**The result under comment.** *A hemispherical fragment of base diameter $d$, uniformly stressed to $s$, can pay for its own detachment out of stored elastic energy only if*

$$d\ \ge\ d_{\min}=\frac{6EW}{s^2}.$$

Here $E$ is the isothermal Young's modulus and $W$ is the work of detachment per unit area of the flat base. The comments below take the statement phrase by phrase, and together they form its derivation.

---

**On "fragment": what is attached to what.** The fragment is a solid half-ball on the surface of a lift pin. Its flat face, a disc of diameter $d$, is joined to the pin. Its dome is already a surface of the solid and may be touched by the wafer. Detachment means that the disc is separated over its whole area and that nothing else is cut.

**On "can pay": the energy account.** The fragment starts at rest, and it begins and ends at the temperature $T$ of its surroundings. Four quantities enter, besides the charge for the base:

- $U_0$, the elastic free energy in the fragment before detachment;
- $U_1$, the elastic free energy left in it afterwards;
- $K$, its kinetic energy afterwards;
- $B$, the net work delivered to it during detachment by the pin and the wafer.

With $A$ for the base area, the balance of free energy and kinetic energy reads

$$U_0+B=U_1+WA+K+D .$$

The charge $WA$ contains the gain in surface free energy, together with any dissipation on the base that the model treats as an unavoidable cost per area. $D$ is all other dissipation. Surface free energies per undeformed area are taken as independent of strain, so the dome contributes no further term.

**On "its own": the premise $B=0$.** The phrase says that neither the pin nor the wafer supplies net work while the base separates. This is a premise about the loading and does not follow from the shape of the fragment. With $B=0$,

$$WA=U_0-U_1-K-D .$$

Each subtracted term is non-negative: $U_1$ because a stable linear elastic solid has its lowest elastic energy when unstrained, $K$ because it is kinetic, and $D$ by the second law. Therefore

$$WA\le U_0. \tag{1}$$

Complete unloading of the fragment was not needed for this step. Any strain left behind makes $U_1$ positive and leaves less for the base.

**On "only if": necessary, not sufficient.** Inequality (1) follows from detachment, but detachment does not follow from (1). To see what the lost terms do, let $\eta$ be the fraction of $U_0$ that is spent on the base:

$$\eta=\frac{U_0-U_1-K-D}{U_0},\qquad 0<\eta\le 1 .$$

The lower limit is strict because $WA$ is positive. A detachment that takes place obeys $\eta U_0=WA$. The bound (1) is the case $\eta=1$.

**On "elastic energy": where the half comes from.** The solid is linear, isotropic and at small strain. Load it slowly and isothermally along one axis, with no stress on the other two. The stress at strain $\varepsilon$ is $E\varepsilon$, and the final strain is $s/E$. The work per unit volume is

$$u=\int_0^{s/E}E\varepsilon\,d\varepsilon=\frac{s^2}{2E}. \tag{2}$$

The product of final stress and final strain is $s^2/E$, twice as large, because it charges the final stress over the whole path. Lateral contraction does no work here, since the lateral stresses vanish. The square in (2) makes tension and compression of equal magnitude store equal energy.

**On the unspoken word "uniaxial".** The number 6 depends on it. Suppose instead that two perpendicular stresses both equal $s$ and the third is zero. With Poisson's ratio $\nu$, Hooke's law gives each loaded direction the strain $(1-\nu)s/E$. Half the sum of stress times strain is then

$$u_{\rm bi}=\frac{(1-\nu)s^2}{E}.$$

This differs from (2) by the factor $2(1-\nu)$. A stress value therefore has to come with its stress state before it enters the threshold.

**On "uniformly stressed": who holds the dome?** A uniform stress cannot exist in a half-ball whose dome is free. Let $\mathbf e$ be the unit vector normal to the base, pointing into the fragment, and let the uniaxial stress act along $\mathbf e$, with tension positive. At a dome point whose outward normal makes the angle $\theta$ with $\mathbf e$, the required traction is $s\cos\theta\,\mathbf e$. It vanishes at the rim alone. Its resultant is

$$\int_0^{\pi/2}s\cos\theta\;2\pi\left(\frac d2\right)^2\sin\theta\,d\theta=\frac{\pi d^2}{4}\,s ,$$

directed along $\mathbf e$. The base carries the opposite force, so the fragment is in equilibrium. In the present model the wafer supplies the dome traction: it pushes when $s<0$ and pulls through adhesion when $s>0$. This is why $B=0$ had to be stated separately. A loaded dome that moves during detachment can exchange work with the wafer, and the premise sets the net exchange with wafer and pin to zero.

**On "uniformly", once more: which average?** Let the stress remain uniaxial along $\mathbf e$ but vary from place to place as $\sigma$. Integrating (2) over the volume $V$ gives

$$U_0=\frac{V}{2E}\,\langle\sigma^2\rangle ,$$

where the brackets denote the volume average. The quantity that replaces $s$ is thus the root-mean-square stress, not the mean stress.

A bending field shows the difference. Put $\sigma=s_p\,x/(d/2)$, where $x$ is measured along the base from its centre and $s_p$ is the stress at the rim point $x=d/2$. The field does not vary along $\mathbf e$, so it satisfies equilibrium inside the solid. Its strains are linear in position, so they are compatible. Its mean is zero by symmetry, yet

$$\langle\sigma^2\rangle=\frac{s_p^2}{5}.$$

The mean stress would predict no stored energy at all. The peak stress, used as if it were uniform, would overstate the energy by a factor of 5.

**On "hemispherical": volume against base.** Cut the half-ball into discs parallel to the base. The disc at height $z$ has squared radius $d^2/4-z^2$, so

$$V=\int_0^{d/2}\pi\left(\frac{d^2}{4}-z^2\right)dz=\pi\left(\frac{d^3}{8}-\frac{d^3}{24}\right)=\frac{\pi d^3}{12}. \tag{3}$$

The base has area

$$A=\frac{\pi d^2}{4},\qquad\text{so}\qquad \frac VA=\frac d3 . \tag{4}$$

**On "$\ge$": the missing line of algebra.** For uniform stress, $U_0=uV$. Insert (2), (3) and (4) into (1):

$$W\,\frac{\pi d^2}{4}\ \le\ \frac{s^2}{2E}\,\frac{\pi d^3}{12}=\frac{\pi s^2d^3}{24E}.$$

Division by the positive quantity $\pi d^2/4$ keeps the direction of the inequality:

$$W\le\frac{s^2d}{6E}.$$

Multiplication by $6E/s^2$, which is positive for any non-zero $s$, gives

$$\boxed{\,d\ge d_{\min}=\frac{6EW}{s^2}\,}$$

The bound is a minimum and not a maximum because the store grows as $d^3$ and the charge as $d^2$. Their ratio is

$$\frac{U_0}{WA}=\frac{d}{d_{\min}}. \tag{5}$$

The variants met above follow from the same line. If a fraction $\eta$ of the store reaches the base, the detached fragment has $d=d_{\min}/\eta$. For the equal biaxial stress the threshold is $3EW/[(1-\nu)s^2]$. For the bending field it is $30EW/s_p^2$.

**On "$W$": one base, two faces.** Separation of the disc exposes two faces, one on the fragment and one on the pin. Both are charged to the single area $A$. If the separation is reversible, the solid was continuous across the disc, and each new face has surface free energy $\gamma$ per area, then $W=2\gamma$ and

$$d_{\min}=\frac{12E\gamma}{s^2}.$$

Inserting $\gamma$ in the place of $W$ would halve the threshold.

**On "base": which surface is cut?** The same half-ball can lie inside the pin with its flat face flush with the pin surface. The dome, of area $\pi d^2/2$, is then the surface to be separated. With $W$ charged per area of that cut, the cost is twice the former one and the threshold becomes $12EW/s^2$. For uniform uniaxial stress, the shape together with the cut fixes the number.

**On "minimum size": not the top of a barrier.** The shortfall of a fragment of diameter $d$ is

$$G(d)=WA-U_0=\frac{\pi W}{4}d^2-\frac{\pi s^2}{24E}d^3 .$$

Setting its derivative to zero gives

$$\frac{\pi W}{2}d-\frac{\pi s^2}{8E}d^2=0\quad\Longrightarrow\quad d_*=\frac{4EW}{s^2}=\frac23\,d_{\min}.$$

The second derivative at $d_*$ is $-\pi W/2$, so this is a maximum, with the value

$$G(d_*)=\frac{4\pi}{3}\,\frac{E^2W^3}{s^4}.$$

At $d_*$ the shortfall is largest; at $d_{\min}$ the fragment breaks even. The threshold is therefore the non-zero root of $G$, not the root of its derivative.

The shortfall also tells what happens when the premise $B=0$ is dropped. The account then demands $B\ge G(d)$. A fragment below $d_{\min}$ is no longer excluded once the wafer and the pin deliver its shortfall. If they deliver at least $G(d_*)$, the energy account excludes no size.

---

**A number for the lift pin.** Take a model alumina fragment on a wafer lift pin, with an assumed modulus $E$ of 400 GPa, an assumed work of detachment $W$ of 2 J/m² and an assumed uniform uniaxial stress $s$ of magnitude 2 GPa. The pin and the wafer supply no net work. The boxed formula gives

$$d_{\min}=\frac{6EW}{s^2},$$

which is 1200 nm. At this diameter the stored energy is 2.26 × 10⁻¹² J and the charge for the base is 2.26 × 10⁻¹² J.

Now consider a fragment with a diameter of 500 nm under the same stress. By (5) its store covers the fraction 0.417 of the charge, so it cannot detach on its own energy. Two ways to lift the exclusion are:

- The stress magnitude rises to $\sqrt{6EW/d}$, which is 3.10 GPa.
- The stress stays as it is, and the wafer and the pin deliver the shortfall $G(d)$ of 2.29 × 10⁻¹³ J.

These values belong to the model with its assumed parameters. Within it, a detached fragment smaller than $d_{\min}$ shows that at least one premise was not met.

The plot below shows the shortfall $G(d)$ against the fragment diameter, with $E$ fixed at 400 GPa, $W$ at 2 J/m² and the magnitude of $s$ at 2 GPa. The shortfall is largest at $d_*$, which is 800 nm, and returns to zero at $d_{\min}$, which is 1200 nm. Beyond $d_{\min}$ it is negative, so the stored energy exceeds the charge for the base.

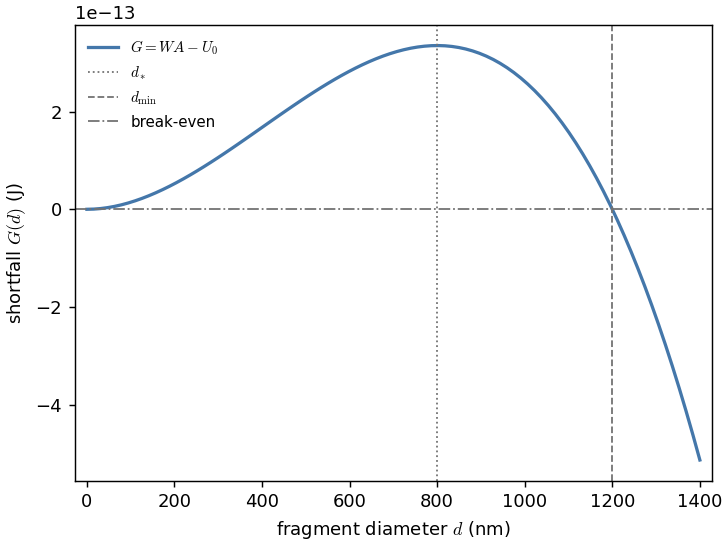

